**Conventions.** I treat a round hole of diameter $d$ and depth $Ad$, with a flat floor and an open mouth. Heights $u$ above the floor are in units of $d$. The premises are:

- The floor creates a volatile product at flux $J$ (molecules per floor area and time), uniformly over its area.
- Walls and floor re-emit every arriving product molecule, with a cosine distribution. I take the floor's re-emission as uniform over the floor.
- Molecules fly from surface to surface without gas-phase collisions, and the plasma sends no product into the mouth.
- The state is steady.

$K$ is the probability that a molecule emitted from the floor leaves through the mouth before it touches the floor again. $R$ is the product flux returning to the floor.

## Problem 1: from escape probability to return flux

Express $R$ through $J$ and $K$.

**Solution.** The floor emits new product and re-emits what returns, so its total emission is $J+R$. A fraction $1-K$ of this comes back:

$$R=(1-K)(J+R)\quad\Rightarrow\quad R=J\left(\frac1K-1\right).$$

I can also count visits. A molecule returns exactly $n$ times with probability $K(1-K)^n$, so its mean number of returns is

$$\sum_{n=0}^{\infty} nK(1-K)^n=\frac{1-K}{K}=\frac RJ .$$

The ratio $R/J$ is therefore the mean number of times a product molecule lands on the floor again. What remains is to find $K$ for a round hole.

## Problem 2: direct flight between two cross sections

Find the probability $F(u)$ that a molecule emitted from one circular cross section flies directly through another at distance $u$.

**Solution.** I put a sphere through the rims of both discs. Its radius is $S=\tfrac d2\sqrt{u^2+1}$, and each disc cuts off an outer cap of height $h=S-\tfrac{ud}{2}$. A straight line through both discs joins the two caps, and every chord joining the caps passes through both discs. The exchange carried by these lines is thus the same for discs and caps.

For cosine emission, the exchange between two surface elements a distance $s$ apart is

$$\frac{\cos\theta_1\cos\theta_2}{\pi s^2}\,dA_1\,dA_2 .$$

On the sphere both cosines equal $s/(2S)$, so the factor is the constant $1/(4\pi S^2)$. Each cap has area $2\pi Sh$, and the exchange is $(2\pi Sh)^2/(4\pi S^2)=\pi h^2$. Division by the disc area $\pi d^2/4$ gives

$$F(u)=\left(\sqrt{u^2+1}-u\right)^2 .$$

With $u=\sinh t$ this is $F=e^{-2t}$, and

$$\int_0^\infty F\,du=\int_0^\infty e^{-2t}\cosh t\,dt=\frac23 .$$

## Problem 3: exchange with the wall

Let $T_{ab}$ be the area of surface $a$, in units of the floor area, times the probability of direct flight from $a$ to $b$. Reciprocity makes $T_{ab}=T_{ba}$. Find $T$ for all pairs of surfaces in the hole.

**Solution.** Molecules from the floor that pass height $u$ but not $u+du$ strike the wall between them. Subtracting in the same way at the other end gives the exchange between two wall rings:

| Pair | Exchange |
|---|---|
| floor and mouth | $F(A)$ |
| floor and wall ring at $u$ | $-F'(u)\,du$ |
| mouth and wall ring at distance $z$ below it | $-F'(z)\,dz$ |
| wall rings at $u$ and $v$ | $F''(\lvert u-v\rvert)\,du\,dv$ |

As a check, a ring of height $du$ has area $4\,du$ in these units. In an endless tube its exchanges sum to $2\,du\int_0^\infty F''ds=-2F'(0)\,du=4\,du$, as they must.

## Problem 4: an upper bound on $K$

Show that $K<\frac4{3A}$.

**Solution.** Assign to each surface a number $p_a$, with $p=0$ on the floor and $p=1$ at the mouth. Let $i_{ab}=-i_{ba}$ be any flow that carries one unit from floor to mouth and is conserved at each wall ring. Conservation gives $\tfrac12\sum_{ab} i_{ab}(p_b-p_a)=1$. The Cauchy–Schwarz inequality then yields

$$1\le\left[\frac12\sum_{ab}\frac{i_{ab}^2}{T_{ab}}\right]\left[\frac12\sum_{ab}T_{ab}(p_b-p_a)^2\right].$$

Now let $p^*_a$ be the probability that a molecule leaving $a$ reaches the mouth before the floor. On the wall it is the average of $p^*$ over the next landing places, so $T_{ab}(p^*_b-p^*_a)$ is conserved there. Its total out of the floor is $K$. Hence $i^*_{ab}=T_{ab}(p^*_b-p^*_a)/K$ is a unit flow. Inserting $i^*$ and $p^*$ in the conservation identity shows that the second bracket equals $K$ for $p^*$, and the first equals $1/K$ for $i^*$. This leaves two bounds:

- any trial $p$ gives $K\le\tfrac12\sum T_{ab}(p_b-p_a)^2$;
- any trial unit flow gives $1/K\le\tfrac12\sum i_{ab}^2/T_{ab}$.

I use the first with the linear trial $p=u/A$. Counting each pair once,

$$K\le\frac1{A^2}\int_0^A(A-s)s^2F''\,ds-\frac2{A^2}\int_0^As^2F'\,ds+F(A).$$

Integrating the first term by parts and adding the second gives $-A^{-2}\int_0^A(2As-s^2)F'ds$. Another integration by parts produces $-F(A)$, which cancels the last term:

$$K\le E(A)=\frac2{A^2}\int_0^A(A-s)F(s)\,ds<\frac2A\int_0^\infty F\,ds=\frac4{3A}.$$

Therefore $R/J>\frac{3A}4-1$ at every depth.

## Problem 5: the bound from the other side

Find a trial flow that bounds $1/K$ from above, and obtain the deep-hole limit.

**Solution.** I first imagine the tube continued endlessly in both directions. From each ring at $u$ to each higher ring at $v$ I send the current $\tfrac34(v-u)F''(v-u)\,du\,dv$. Each ring receives from below what it sends upward, so the flow is conserved. The current through a cross section is

$$\frac34\int_0^\infty s^2F''\,ds=\frac32\int_0^\infty F\,ds=1 .$$

Then I cut the tube at floor and mouth. Current bound for rings above the mouth is delivered to the mouth, and current from rings below the floor starts at the floor. The currents that touch the ends become:

- wall ring at distance $z$ from either end: $\tfrac34\int_z^\infty sF''ds\,dz=\tfrac34(F-zF')\,dz$;
- floor to mouth: $\tfrac34\int_A^\infty(s-A)sF''ds=\tfrac34\left[AF(A)+2\int_A^\infty F\,ds\right]$.

With the exchanges of Problem 3, the second bound reads $1/K\le\tfrac9{16}(I_1+I_2+I_3)$. Writing $\tau=\operatorname{arsinh}A$ and $q=e^{-\tau}$, I find

$$I_1=\int_0^A(A-s)s^2F''ds=\frac{4A}3-\frac{3\tau}2+\frac18-\frac{q^2}6+\frac{q^4}{24},$$

$$I_2=2\int_0^A\frac{(F-zF')^2}{-F'}dz=\frac14\int_0^\tau(3-e^{-2t})^2dt=\frac{9\tau}4-\frac{11}{16}+\frac{3q^2}4-\frac{q^4}{16},$$

$$I_3=\frac{\left[AF(A)+2\int_A^\infty F\,ds\right]^2}{F(A)}=\left(\frac32-\frac{q^2}6\right)^2 .$$

Their sum is

$$I_1+I_2+I_3=\frac{4A}3+\frac{3\tau}4+\frac{27}{16}+\frac{q^2}{12}+\frac{q^4}{144}.$$

Since $0<q\le1$, the last three terms add up to at most $16/9$. Multiplying by $9/16$ and subtracting 1,

$$\frac1K-1\le\frac{3A}4+\frac{27}{64}\operatorname{arsinh}A .$$

Together with Problem 4,

$$\frac{3A}4-1<\frac RJ\le\frac{3A}4+\frac{27}{64}\operatorname{arsinh}A .$$

The inverse hyperbolic sine grows logarithmically, so after division by $\frac{3A}4$ both sides tend to 1. In a deep round hole, to leading order in $A$,

$$R\simeq\frac34AJ .$$

## Problem 6: SiCl₄ in a silicon hole

A silicon hole has aspect ratio 20, and its floor moves down at 20 nm/s. Each silicon atom removed leaves as one SiCl₄ molecule, and the premises above hold. I use an assumed atomic density of 5 × 10²² cm$^{-3}$ for the silicon. Find the SiCl₄ flux returning to the floor. Then find the pressure of an equilibrium SiCl₄ gas at 300 K that would strike a surface at the same rate.

**Solution.** The product flux is the atomic density times the floor speed:

$J=$ 1.00 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

The integral bound of Problem 4 gives $K\le E=$ 0.0611, which is sharper than $\frac4{3A}=$ 0.0667. With the upper bound of Problem 5 I obtain

| Quantity | Lower bound | Deep-hole law | Upper bound |
|---|---|---|---|
| $R/J$ | 15.4 | 15 | 16.6 |
| $R$ (cm$^{-2}$ s$^{-1}$) | 1.54 × 10¹⁸ | 1.50 × 10¹⁸ | 1.66 × 10¹⁸ |

The return flux lies above the deep-hole law here, by at least 2.4 % and at most 10 %. By the counting of Problem 1, an SiCl₄ molecule lands on the floor again between 15.4 and 16.6 times on average before it escapes.

How closely does the deep-hole law hold at other aspect ratios? The plot shows the lower bound $1/E-1$ and the upper bound of Problem 5 on $R/J$, each divided by $\frac{3A}4$, against $A$. The gap between them narrows as the hole deepens, and both curves approach 1.

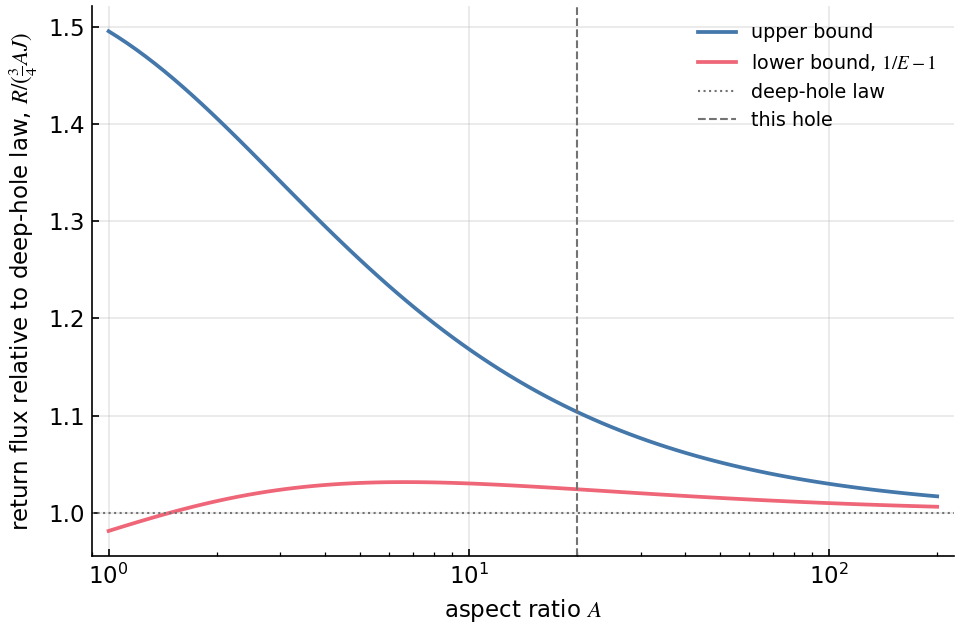

For the pressure, a Maxwellian gas of molecular mass $m$ strikes a surface at the flux $P/\sqrt{2\pi mk_BT}$. Setting this equal to $R$,

$$P=R\sqrt{2\pi mk_BT}.$$

With $m=$ 169.9 amu, the bounds on $R$ place $P$ between 1.32 Pa and 1.42 Pa. This is an equivalent pressure: it expresses the flux arriving at the floor, while the gas in the hole carries a net outward flow.

The diameter does not enter $R$ separately. At fixed floor speed, two holes of equal aspect ratio have the same return flux, and under the deep-hole law each further diameter of depth adds three quarters of $J$ to it.